Problem

A continuous glass ribbon of width W = 3 m moves at the constant speed V = 0.2 m/s under a coater of the same width. A narrow slot across the full width feeds n = 0.4 mol/s of gas, made of an inert carrier with mole fractions χ = 2 % of SnCl₄ and χ_w = 20 % of water vapour. The gas divides into two equal streams, one flowing with the glass and one against it. Each passes through a gap of height H = 5 mm to an exhaust slot at the distance L = 0.3 m from the feed slot. The gas is ideal, at T = 900 K and p = 101325 Pa. The film forms by the reaction

SnCl₄ + 2 H₂O → SnO₂ + 4 HCl.

Use the following model. Each stream is a plug flow of constant volumetric rate, unaffected by the motion of the glass, with no diffusion along or across the ribbon. SnCl₄ is consumed on the glass and nowhere else, and nothing deposits beyond the exhaust slots. The molar deposition flux is J = kC, where C is the SnCl₄ concentration averaged over the gap. The coefficient k stands for transport to the surface and surface reaction together. It has the assumed value k = 0.02 m/s, independent of position, glass speed, water content and film thickness. Every result that contains k is a result of this model.

Take the film to be pore-free rutile SnO₂, with two formula units in a tetragonal cell of edges a = 4.73735 Å and c = 3.1864 Å (compiled room-temperature values, Hiroi 2015). Thermal expansion is left out. The atomic masses are 118.71 amu for Sn and 15.999 amu for O.

(a) Derive the film thickness from the distribution of growth rate under the coater, and express it through the fraction E of the SnCl₄ feed that is deposited.

(b) Find E, the growth rates at the feed and exhaust slots, and the thickness.

(c) Find the glass speed, the SnCl₄ fraction or the total gas flow that gives h* = 250 nm, changing one at a time.

(d) In one narrow lane along the ribbon the gas flow per unit width exceeds its nominal value by δ = 5 %. In another the SnCl₄ fraction exceeds its nominal value by the same relative amount. Find the thickness error in each lane.

(e) Find the effect on the film if the inlet concentration oscillates with relative amplitude ε = 10 % and period 30 s, 3 s or 1 s. Find also the effect of halting the glass for τ = 0.5 s under steady feed.

Solution

(a) From growth rate to thickness

On the two frames. The growth rate belongs to a place in the reactor, and the thickness belongs to a piece of glass. Let x run in the direction of glass motion, with x = 0 at the feed slot, and let y run across the ribbon from 0 to W. Write R(x, y, t) for the thickness added per unit time to the glass that is at (x, y) at time t. This function, in m/s, is the footprint of the coater. It vanishes for |x| > L.

Label a piece of glass by its lane y and by the time t₀ at which it passes the feed slot. Its position is x = V(t − t₀). It enters bare, and material once deposited stays on it, so its final thickness is the time integral of the rate that it meets:

h(y, t₀) = ∫ R(V(t − t₀), y, t) dt, from t = t₀ − L/V to t₀ + L/V.

For constant V the substitution t = t₀ + x/V, dt = dx/V gives

h(y, t₀) = (1/V) ∫ R(x, y, t₀ + x/V) dx, from x = −L to L.  (1)

The factor 1/V is the time spent per unit length of the coater. The integral has the unit m²/s, and division by m/s leaves a length.

On what the motion removes. If the footprint is steady, R has no time argument, t₀ drops out of (1), and

h(y) = (1/V) ∫ R(x, y) dx, from x = −L to L.  (2)

All pieces of glass in one lane then receive the same thickness, whatever the shape of R along x, because they all meet the same sequence of growth rates for the same times. Three premises were used: a steady footprint, a constant speed, and passage through the whole footprint. The coordinate y survives in (2), since the motion carries no piece of glass from one lane to another.

On the step from the integral to the feed. Let N be the molar feed of SnCl₄, M the mass of film formed per mole of SnCl₄ deposited, and ρ the uniform density of the film. A flux J lays down the mass JM per unit area and time, so

R = (M/ρ) J.

Define E as the fraction of the feed that ends up in the film within the width W:

E N = ∬ J dx dy.

Average (2) over the width and use these two relations:

⟨h⟩ = (1/W) ∫ h(y) dy = [M/(ρWV)] ∬ J dx dy,

⟨h⟩ = E N M/(ρWV).  (3)

Written as ρ⟨h⟩WV = ENM, this says that the ribbon carries film mass out of the coater as fast as the gas supplies it. Neither the rate law nor the plug-flow model has entered (2) or (3). Equation (3) gives the width average, and it gives the local thickness when ∫ R dx is the same in every lane. That is the case at the nominal conditions of this problem, where we write h for ⟨h⟩.

On which molar mass is meant. One mole of deposited SnCl₄ yields one mole of SnO₂, while its chlorine leaves as HCl. Hence M is the molar mass of SnO₂. The balance can also be based on the water feed N_w, provided all three factors are changed together. The fraction consumed is then 2EN/N_w and the film mass per mole of water is M/2, so the product with N_w is again ENM.

On the dependence on speed. In (2) and (3), R and E are those of the coater running at the speed V. To conclude that h varies as 1/V takes the further premise that E stays the same when V changes at fixed feed. The model supplies this premise, because neither k nor the gas flow depends on V.

(b) Depletion and the numbers

On the solid. The molar mass is the mass of one Sn and two O atoms times the Avogadro constant N_A, which gives M = 0.1507 kg/mol. A cell of volume a²c holds two formula units, so

M/ρ = N_A a²c/2 = 2.153 × 10⁻⁵ m³/mol, ρ = 6999 kg/m³.

The thickness depends on M and ρ through this molar volume, in which the atomic masses cancel.

On the gas. With the gas constant R_g, the volumetric flow at the temperature and pressure of the gap is

Q = n R_g T/p = 0.0295 m³/s.

The SnCl₄ feed is N = χn = 0.00800 mol/s, and its inlet concentration is

C₀ = N/Q = χp/(R_g T) = 0.271 mol/m³.

Each stream carries Q/2 through the cross-section WH, so its speed in the reactor frame is

u = Q/(2WH) = 0.985 m/s.

On the shape of the footprint. Let s = |x| be the distance that the gas has travelled from the feed slot. Per unit width, a slice of length ds holds HC ds moles of SnCl₄. The flow carries uHC through it, and the glass removes kC ds per unit time. The balance for either stream is

H ∂C/∂t + uH ∂C/∂s = −kC.  (4)

The loss term is kC, without a factor 2, because one of the two walls of the gap is inert. In the steady state, with C = C₀ at s = 0,

C = C₀ exp(−s/λ), λ = uH/k = 0.246 m.

The footprint is therefore a cusp with an exponential flank on each side:

R(x) = R₀ exp(−|x|/λ), R₀ = (M/ρ) k C₀.  (5)

On the deposited fraction. Define the Damköhler number as the length of one flank in units of the depletion length λ:

Da = L/λ = 2kWL/Q = 1.22.

It compares the volumetric rate k × 2WL at which the coated area clears the gas with the flow Q. At fixed k and Q the gap height cancels, since a narrower gap shortens the residence time and raises the wall area per gas volume in the same proportion. The two exhausts together carry away QC₀ exp(−Da) = N exp(−Da). The rest of the feed is in the film, so

E = 1 − exp(−Da) = 0.704.  (6)

On the growth rates. At the feed slot, (5) gives

R₀ = (2.153 × 10⁻⁵ m³/mol)(0.02 m/s)(0.271 mol/m³) = 117 nm/s.

At either exhaust slot the rate has fallen to R_L = R₀ exp(−Da) = 34.5 nm/s. On glass held at rest, the film under the feed slot would be thicker than that at the exhaust slots by the factor exp(Da) = 3.38.

On the thickness, by both routes. Each flank of (5) contributes R₀λ[1 − exp(−Da)] to the integral in (2). Thus

h = 2R₀λE/V = 2 (117 nm/s)(0.246 m)(0.704)/(0.2 m/s) = 202 nm.  (7)

For the route through (3), the film mass formed per unit time is

ENM = (0.704)(0.00800 mol/s)(0.1507 kg/mol) = 8.49 × 10⁻⁴ kg/s.

It is spread over WV = 0.600 m²/s of glass, so

h = (8.49 × 10⁻⁴ kg/s)/[(6999 kg/m³)(0.600 m²/s)] = 202 nm.

The two routes agree identically, because 2R₀λ = (M/ρ) 2uHC₀ = (M/ρ) N/W. In this product k has cancelled: a larger k makes the footprint higher and narrower in the same ratio, and it changes the thickness through E alone.

On the other species. The reaction consumes 2EN = 0.0113 mol/s of water, which is 14.1 % of the water fed, so the water supply covers the growth found. The exhausts carry 4EN = 0.0225 mol/s of HCl and (1 − E)N = 0.00237 mol/s of unreacted SnCl₄. Three gas molecules become four in each reaction event, so the total molar flow rises by the fraction Eχ = 1.41 %. This is the change that the model leaves out by holding Q constant.

On where the streamwise variation goes. A piece of glass spends 2L/V = 3 s under the coater and grows at the mean rate hV/(2L) = R₀E/Da = 67.4 nm/s. To find the rate at which each layer grew, stop the integral in (2) at a position x ≤ 0. The thickness reached there is

z = (1/V) ∫ R₀ exp(x′/λ) dx′, from x′ = −L to x,

which equals (λ/V)[R(x) − R_L]. Solving for the rate gives

R = R_L + Vz/λ, for 0 ≤ z ≤ h/2.

The growth rate rises linearly with height in the film, from R_L at the glass to R₀ at mid-thickness. By the symmetry of (5) it falls linearly back to R_L at the free surface. The motion has thus turned a variation along the reactor into a variation of growth conditions through the depth of the film, the same for every piece of glass.

(c) Three ways to the target

On speed and composition. Neither V nor χ appears in Da, so changing either leaves E as it is. By (3) the thickness is then proportional to χ/V. The target is reached at the speed

V* = V h/h* = 0.162 m/s,

or, at the original speed, with the mole fraction

χ* = χ h*/h = 2.47 %.

On total flow. Multiplying the flow by a factor g at fixed composition multiplies N by g, but it also changes E. The concentration C₀ and the peak rate R₀ stay the same, λ becomes gλ, and Da becomes Da/g. Equation (7) turns into

h(g) = h_∞ (g/Da)[1 − exp(−Da/g)], h_∞ = 2LR₀/V = 350 nm.  (8)

The logarithmic derivative of (8) at g = 1 is the sensitivity of thickness to flow:

S = d ln h/d ln g = 1 − Da/[exp(Da) − 1] = 0.489.  (9)

Since exp(Da) − 1 > Da for positive Da, S lies between 0 and 1. The same expression with Da/g in place of Da holds at any g, so h(g) rises monotonically, and more slowly than in proportion to the flow. As g → ∞ it tends to h_∞, the thickness that undepleted gas would give. At this speed and composition no flow reaches a target above h_∞.

The given target lies below h_∞, so h(g) = h* has one root. Solving (8) numerically gives g = 1.71, or a total feed of 0.682 mol/s. Holding E fixed in (3) would have given the smaller factor h*/h = 1.24. The difference arises because the deposited fraction drops to E* = 1 − exp(−Da/g) = 0.511.

By (3), the SnCl₄ fed per unit area of glass is N/(WV) = ρh/(ME). For the same final thickness, raising the flow therefore takes E/E* = 1.38 times as much SnCl₄ per square metre as slowing the glass or enriching the feed.

Raising the total flow is compared in the figure with enriching the feed by the same factor g, at fixed V = 0.2 m/s and k = 0.02 m/s. Enrichment leaves E unchanged, so the thickness follows the straight line gh and reaches h* at g = 1.24. The flow curve (8) crosses this line at the nominal point g = 1 and bends toward h_∞ = 350 nm as the deposited fraction falls, so it reaches the target only at g = 1.71.

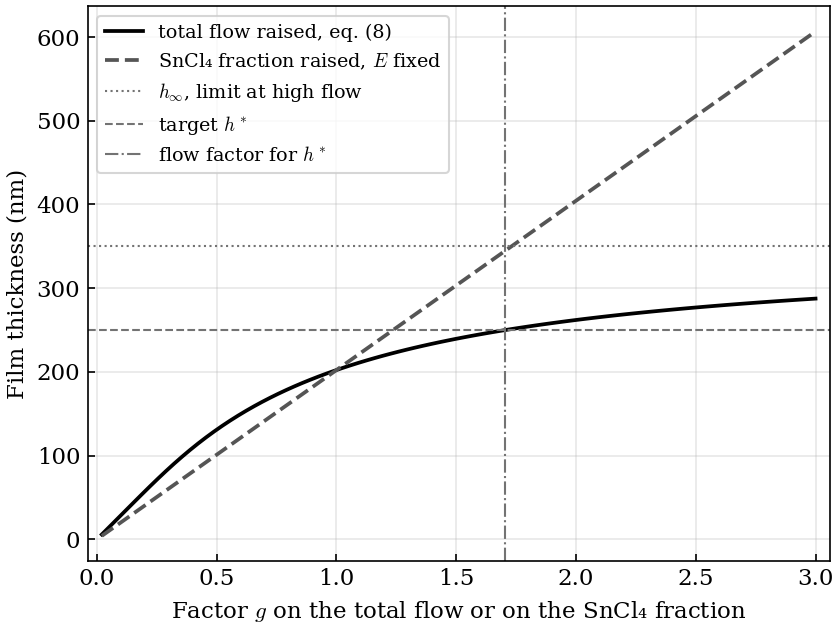

(d) Errors across the width

On independent lanes. The model has no transport across the ribbon, so each lane obeys (4) with its own flow and inlet concentration, and (2) applies lane by lane. In the lane with excess flow, (8) with g = 1 + δ gives the thickness 207 nm, an excess of 2.37 %. The first-order estimate from (9) is Sδ = 2.44 %.

In the lane with excess SnCl₄ fraction, R₀ is multiplied by 1 + δ and λ is unchanged. The thickness is (1 + δ)h = 212 nm, an excess of the full 5 %.

Both lanes receive the same additional SnCl₄ per unit width. The first gains less thickness because its gas moves faster and deposits a smaller fraction of its load. The speed V cancels from both relative errors, so each remains as a stripe along the ribbon, with the same contrast at any glass speed.

(e) Errors along the ribbon

On an oscillating feed. Let the inlet concentration be C₀[1 + ε cos ωt], where ω = 2π/P for the period P, at constant gas flow. The footprint is no longer steady, so we return to (1). A change at the feed slot reaches the distance s after the time s/u, and substitution confirms that (4) is solved by

C = C₀ exp(−s/λ) [1 + ε cos ω(t − s/u)].

The glass labelled t₀ is at the distance s past the feed slot at t = t₀ + s/V, and at the distance s before it at t = t₀ − s/V. The phases of the oscillation that it meets are therefore

ωt₀ + ωs(1/V − 1/u) for x > 0,

ωt₀ − ωs(1/V + 1/u) for x < 0.

The two flanks differ because the gas moves with the glass on one and against it on the other. Write the cosine as the real part of a complex exponential, with i² = −1. The depletion factor and the s-dependent phase then combine into exp(−B₊s/L) for x > 0 and exp(−B₋s/L) for x < 0, where

B₊ = Da − iωL(1/V − 1/u), B₋ = Da + iωL(1/V + 1/u).

The integral of exp(−Bs/L) over s from 0 to L is L[1 − exp(−B)]/B. Inserting both flanks in (1) and dividing by the steady thickness (7) gives

h(t₀)/h = 1 + ε Re[G exp(iωt₀)],

G = [Da/(2E)] [(1 − exp(−B₊))/B₊ + (1 − exp(−B₋))/B₋].  (10)

On reading G. By its construction, G is an average of phase factors of modulus 1, weighted with the positive steady footprint. Hence |G| ≤ 1. As ω → 0, both B₊ and B₋ tend to Da and G tends to 1, so a slow drift of the feed is copied in full into the thickness. Pieces of glass whose labels t₀ differ by one period lie VP apart. The film thus carries a ripple of wavelength VP and relative amplitude ε|G|, about a mean that is still h. Equation (10) gives:

P = 30 s: wavelength 6 m, |G| = 0.988, amplitude 20.0 nm.

P = 3 s: wavelength 0.600 m, |G| = 0.269, amplitude 5.44 nm.

P = 1 s: wavelength 0.200 m, |G| = 0.0426, amplitude 0.862 nm.

The first period is longer than the transit time 2L/V, and more than nine tenths of the relative modulation reaches the film. The third is shorter than the transit time, and less than a tenth does. The second equals the transit time, yet a ripple remains, because the glass samples the phases of the cycle with unequal weights.

On a halt. With steady feed the footprint (5) stays in place when the glass stops, since in the model it does not depend on V. Take the stop and the restart to be instantaneous. Every piece of glass still crosses the whole footprint at the speed V and collects h. A piece that stands at x during the halt collects R(x)τ in addition, so its thickness is

h + R₀τ exp(−|x|/λ), for |x| ≤ L.

The halt prints the footprint on a band of length 2L = 0.600 m. The excess is R_Lτ = 17.2 nm at the edges of the band and R₀τ = 58.3 nm at its centre, where it amounts to 28.8 % of the nominal thickness.